# Time to alarm for a nitrogen trifluoride leak in a ventilated gas box

## The problem

**Lecturer:** A gas box supplies nitrogen trifluoride, $\mathrm{NF_3}$, to a remote plasma source for chamber cleaning. We treat a model box with an assumed free volume $V = 0.24\ \mathrm{m^3}$ and an assumed exhaust flow $Q = 0.02\ \mathrm{m^3/s}$. It contains clean air until $t=0$, when a fitting starts to leak pure $\mathrm{NF_3}$ at the constant rate $G = 0.5\ \mathrm{cm^3/s}$.

A sensor in the box responds with a first-order lag of assumed time constant $t_2 = 20\ \mathrm{s}$. The alarm trips when its reading reaches $c_a = 10\ \mathrm{ppm}$, and an interlock stops the leak completely after a further assumed delay $t_d = 2\ \mathrm{s}$. The temperature is $T = 295\ \mathrm{K}$, the pressure is $p = 100\ \mathrm{kPa}$, and one $\mathrm{NF_3}$ molecule has the mass $m = 71\ \mathrm{amu}$. Find:

- **(a)** the sensor reading as a function of time;
- **(b)** the leak rate that must be exceeded for an alarm;
- **(c)** the time to alarm;
- **(d)** the true mole fraction at the alarm, its peak value, and the mass released;
- **(e)** the time to alarm for leaks of 0.25, 5 and 50 $\mathrm{cm^3/s}$, and for the original leak with the exhaust doubled;
- **(f)** the smallest leak that trips the alarm within $t_r = 30\ \mathrm{s}$ at the original exhaust flow.

**Student:** A volume per second doesn't specify an amount of gas until you say at what pressure and temperature it is measured. And "ppm" needs a definition too.

**Lecturer:** All volumes and flows refer to the $p$ and $T$ of the box, which stay constant. One ppm is a mole fraction of $10^{-6}$, so 1 ppm of $1\ \mathrm{m^3}$ is $1\ \mathrm{cm^3}$. The gases are ideal, and the $\mathrm{NF_3}$ is taken neither to react nor to stick to the walls. The box is well mixed: one mole fraction $x(t)$ describes the interior, the exhaust and the gas at the sensor. The sensor is linear, starts at zero and reads the true value in a steady state. Its reading is $c(t)$.

## (a) From the leak to the reading

**Lecturer:** With the number density $n=p/(k_BT)$, the box holds $nVx$ molecules of $\mathrm{NF_3}$. The leak adds $nG$ molecules per unit time and the exhaust removes $nQx$. Dividing the balance by $n$ gives

$$V\frac{dx}{dt}=G-Qx,\qquad x(0)=0. \tag{1}$$

**Student:** I object. The leak adds gas, so at constant pressure the outflow should be $Q+G$.

**Lecturer:** Here $Q$ is the total flow drawn out, and clean air enters at the rate $Q-G$, which requires $G<Q$. If you let $Q$ mean the incoming air, replace it by $Q+G$ in what follows. The two conventions differ by the fraction $G/Q$ of the flow, so they agree for $G\ll Q$. Equation (1) has the solution

$$x(t)=\frac{G}{Q}\left(1-e^{-t/t_1}\right),\qquad t_1=\frac{V}{Q}. \tag{2}$$

The ventilation time and the final mole fraction are

$$t_1=\frac{0.24\ \mathrm{m^3}}{0.02\ \mathrm{m^3/s}}=12\ \mathrm{s},\qquad \frac{G}{Q}=\frac{0.5\ \mathrm{cm^3/s}}{0.02\ \mathrm{m^3/s}}=25\ \mathrm{ppm}.$$

**Student:** Then I set $x=c_a$ and solve for the time.

**Lecturer:** The alarm acts on $c$, which differs from $x$. A first-order lag means that the reading changes at a rate proportional to its distance from the true value:

$$t_2\frac{dc}{dt}=x-c,\qquad c(0)=0. \tag{3}$$

Multiply by $e^{t/t_2}/t_2$ and move the term in $c$ to the left, which then becomes the derivative of $c\,e^{t/t_2}$. Integration gives

$$c(t)=\frac{1}{t_2}\int_0^t e^{-(t-t')/t_2}\,x(t')\,dt'. \tag{4}$$

Inserting (2) leaves two integrals:

$$\frac{1}{t_2}\int_0^t e^{-(t-t')/t_2}\,dt'=1-e^{-t/t_2},$$

$$\frac{1}{t_2}\int_0^t e^{-(t-t')/t_2}e^{-t'/t_1}\,dt'=\frac{t_1}{t_1-t_2}\left(e^{-t/t_1}-e^{-t/t_2}\right).$$

Subtract the second from the first. The coefficient of $e^{-t/t_2}$ is $-1+t_1/(t_1-t_2)=t_2/(t_1-t_2)$, and so

$$\boxed{c(t)=\frac{G}{Q}\,f(t),\qquad f(t)=1-\frac{t_1e^{-t/t_1}-t_2e^{-t/t_2}}{t_1-t_2}.} \tag{5}$$

**Student:** That denominator vanishes for $t_1=t_2$. A reading can't diverge because two time constants happen to match.

**Lecturer:** The numerator vanishes with it. The fraction is a difference quotient of $\tau e^{-t/\tau}$, so as both constants approach $\tau$ it tends to the derivative with respect to $\tau$:

$$f(t)=1-\left(1+\frac{t}{\tau}\right)e^{-t/\tau}.$$

## (b) Which leaks trip the alarm

**Student:** Our $t_1-t_2$ is negative, and the two exponentials enter with opposite signs. Couldn't the reading overshoot $G/Q$ and trip the alarm on the way?

**Lecturer:** Differentiate (5) and use the second integral from part (a):

$$f'(t)=\frac{e^{-t/t_1}-e^{-t/t_2}}{t_1-t_2}=\frac{1}{t_1t_2}\int_0^t e^{-t'/t_1}\,e^{-(t-t')/t_2}\,dt'. \tag{6}$$

The integrand is positive whichever constant is larger. Thus $f$ rises strictly from 0 toward 1 and stays below 1 at every finite time. The alarm is reached if and only if $G/Q>c_a$, that is,

$$G>G_{\min}=c_aQ=10\ \mathrm{ppm}\times 0.02\ \mathrm{m^3/s}=0.200\ \mathrm{cm^3/s}. \tag{7}$$

Our leak exceeds this threshold.

**Student:** But a smaller leak, left long enough, releases any amount of gas you like. It must build up eventually.

**Lecturer:** The released amount grows without bound, while the amount in the box approaches $VG/Q$, at which the exhaust removes gas as fast as the leak supplies it. Neither $V$ nor $t_2$ appears in (7), so a smaller box or a faster sensor leaves the threshold unchanged.

## (c) The time to alarm

**Lecturer:** Define the dimensionless ratio $r=c_aQ/G$, here 0.400. For $0<r<1$ the alarm time $t_a$ is the single positive root of $f(t_a)=r$:

$$\frac{t_1e^{-t_a/t_1}-t_2e^{-t_a/t_2}}{t_1-t_2}=1-r. \tag{8}$$

Start Newton's method at $t=t_2$, where (5) gives $f=0.3636$ and (6) gives $f'=0.02238\ \mathrm{s^{-1}}$. The first step is

$$t\approx 20\ \mathrm{s}+\frac{0.4000-0.3636}{0.02238\ \mathrm{s^{-1}}}=21.63\ \mathrm{s},$$

and the converged root is

$$\boxed{t_a=21.65\ \mathrm{s}.}$$

**Student:** I could skip the root finding. By (2), the gas itself reaches $c_a$ at

$$t_0=-t_1\ln(1-r)=6.13\ \mathrm{s}.$$

The sensor lags by $t_2$, so the alarm should come at $t_0+t_2=26.1\ \mathrm{s}$.

**Lecturer:** You have replaced the lag by a fixed delay. For a linear ramp $x=kt$, equation (4) gives

$$c=k\left[t-t_2\left(1-e^{-t/t_2}\right)\right],$$

which becomes the delayed ramp $k(t-t_2)$ once $t\gg t_2$. Our $x(t)$ levels off on the time scale $t_1$, which is shorter than $t_2$, so it supplies no such long ramp. Your estimate is late by 4.5 s.

**Student:** Then at least it errs on the cautious side.

**Lecturer:** For this leak it does. For $G=0.25\ \mathrm{cm^3/s}$ it gives 39.3 s, whereas (8) gives 47.9 s. The sum $t_0+t_2$ is therefore neither an upper nor a lower bound.

## (d) What is in the box, and what has escaped

**Student:** The alarm is set at 10 ppm, so I would expect the interlock to hold the box near that level.

**Lecturer:** Equation (3) says $x=c+t_2\,dc/dt$, so the gas is ahead of the reading as long as the reading rises. At the alarm, (2) gives

$$x_a=\frac{G}{Q}\left(1-e^{-t_a/t_1}\right)=20.9\ \mathrm{ppm},$$

more than twice the set point. The leak continues until $t_c=t_a+t_d=23.6\ \mathrm{s}$. After that, (1) with $G=0$ makes $x$ decay as $e^{-(t-t_c)/t_1}$, so the peak is $x(t_c)=21.5\ \mathrm{ppm}$.

The released volume is

$$Gt_c=0.5\ \mathrm{cm^3/s}\times 23.6\ \mathrm{s}=11.8\ \mathrm{cm^3},$$

and the ideal gas law converts it to the mass

$$M=\frac{pm}{k_BT}\,Gt_c=2.89\ \mathrm{mg/cm^3}\times 11.8\ \mathrm{cm^3}=34.2\ \mathrm{mg}.$$

**Student:** The peak mole fraction times the box volume is just 5.16 $\mathrm{cm^3}$. Some of your gas is missing.

**Lecturer:** Integrate (1) from 0 to $t_c$:

$$Gt_c=Vx(t_c)+Q\int_0^{t_c}x\,dt.$$

The last term is 6.66 $\mathrm{cm^3}$, the gas that has already left through the exhaust when the leak stops.

## (e) Other leaks and a stronger exhaust

**Student:** A large leak fills the box in proportion to $G$. So a tenfold leak should cut the alarm time to a tenth.

**Lecturer:** At early times the gas follows $x\approx Gt/V$, but the reading starts with zero slope. Let $t_m$ be the smaller of $t_1$ and $t_2$. The integrand in (6) lies between $e^{-t/t_m}$ and 1. Integrating once more, with the exponential replaced by its smallest value over the interval, gives for $t>0$

$$\frac{t^2}{2t_1t_2}\,e^{-t/t_m}<f(t)<\frac{t^2}{2t_1t_2}.$$

Put $f(t_a)=r$ and use $rt_1=c_aV/G$:

$$t_L<t_a<t_L\,e^{t_a/(2t_m)},\qquad t_L=\sqrt{\frac{2Vt_2c_a}{G}}. \tag{9}$$

When $t_a\ll t_m$ the two bounds close up and $t_a\approx t_L$. In that range a tenfold leak shortens the time by the factor $\sqrt{10}$, and $Q$ drops out. The table compares the root of (8) with the lower bound.

| $G$ in $\mathrm{cm^3/s}$ | $r$ | $t_a$ in s | $t_L$ in s | $x_a$ in ppm |
|---|---|---|---|---|
| 0.25 | 0.800 | 47.9 | 19.6 | 12.3 |
| 0.5 | 0.400 | 21.6 | 13.9 | 20.9 |
| 5 | 0.0400 | 4.87 | 4.38 | 83.5 |
| 50 | 0.00400 | 1.43 | 1.39 | 281 |

**Student:** The largest leak is caught soonest, yet it has the highest mole fraction at the alarm.

**Lecturer:** For $t_a\ll t_m$ the filling rate grows as $G$ while the time falls as $G^{-1/2}$, so

$$x_a\approx\frac{Gt_L}{V}=\sqrt{\frac{2c_at_2G}{V}}.$$

For the last row this estimate is 289 ppm, against 281 ppm from (2) and (8).

**Student:** Then double the exhaust. That halves $t_1$, so the box responds faster and the alarm comes earlier.

**Lecturer:** It also halves the final value $G/Q$. To settle which effect wins, write (2) as

$$x(t)=\frac{G}{V}\int_0^t e^{-Qt'/V}\,dt'.$$

Raising $Q$ lowers the integrand, so it lowers $x$ at every $t>0$. Equation (4) weights $x$ with a positive factor that does not contain $Q$, so the reading is lower too, and the alarm comes later or not at all.

With the exhaust doubled, $t_1=6\ \mathrm{s}$ and $r=0.800$. Equation (8) then gives $t_a=39.3\ \mathrm{s}$. The mole fraction at the alarm falls to 12.5 ppm, but the mass released before the leak stops rises to 59.7 mg. For $Q\ge G/c_a=0.0500\ \mathrm{m^3/s}$, condition (7) fails and this leak trips no alarm.

## (f) Detection within a deadline

**Student:** Since every leak above $G_{\min}$ trips the alarm, I would quote $G_{\min}$ as the detection limit.

**Lecturer:** That limit allows an unlimited wait: as $G$ falls toward $G_{\min}$, $r$ approaches 1 and the root of (8) grows without bound. Because $f$ is increasing, the alarm trips by the time $t_r$ if and only if $c(t_r)\ge c_a$. By (5), this requires

$$G\ge\frac{c_aQ}{f(t_r)}=\frac{0.200\ \mathrm{cm^3/s}}{0.565}=0.354\ \mathrm{cm^3/s}.$$

For this well-mixed model box, with a constant leak and a linear first-order sensor, leaks up to 0.200 $\mathrm{cm^3/s}$ give no alarm. Leaks between that rate and 0.354 $\mathrm{cm^3/s}$ give an alarm later than 30 s. The stated leak of 0.5 $\mathrm{cm^3/s}$ meets the deadline: it trips the alarm after 21.6 s and releases 34.2 mg of $\mathrm{NF_3}$ before the interlock stops it.

The time to alarm $t_a$ is plotted against the leak rate for $V=0.24\ \mathrm{m^3}$, $Q=0.02\ \mathrm{m^3/s}$, $t_2=20\ \mathrm{s}$ and $c_a=10\ \mathrm{ppm}$. It approaches the lower bound $t_L\propto G^{-1/2}$ for large leaks, crosses the deadline at 0.354 $\mathrm{cm^3/s}$, and grows without bound as $G$ falls toward $G_{\min}=0.200\ \mathrm{cm^3/s}$, just beyond the left edge. The fixed-delay estimate $t_0+t_2$ is too early near that threshold and too late for large leaks, where it levels off at $t_2$.

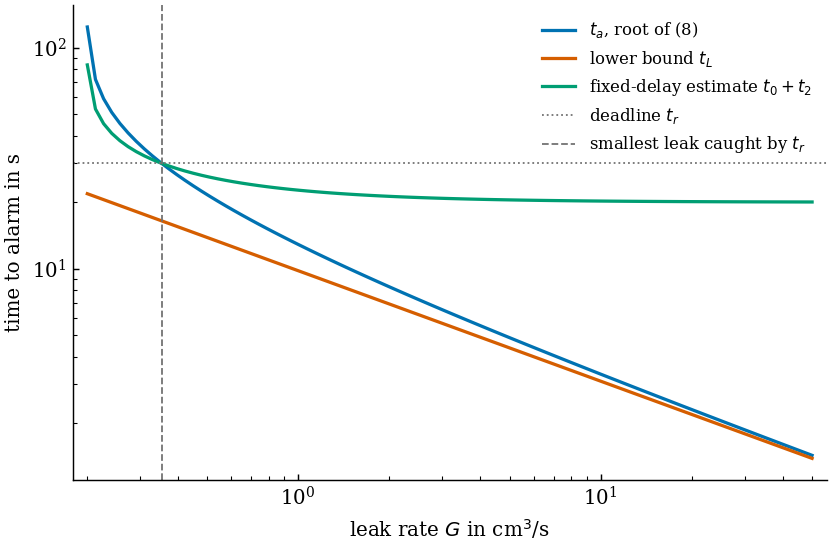

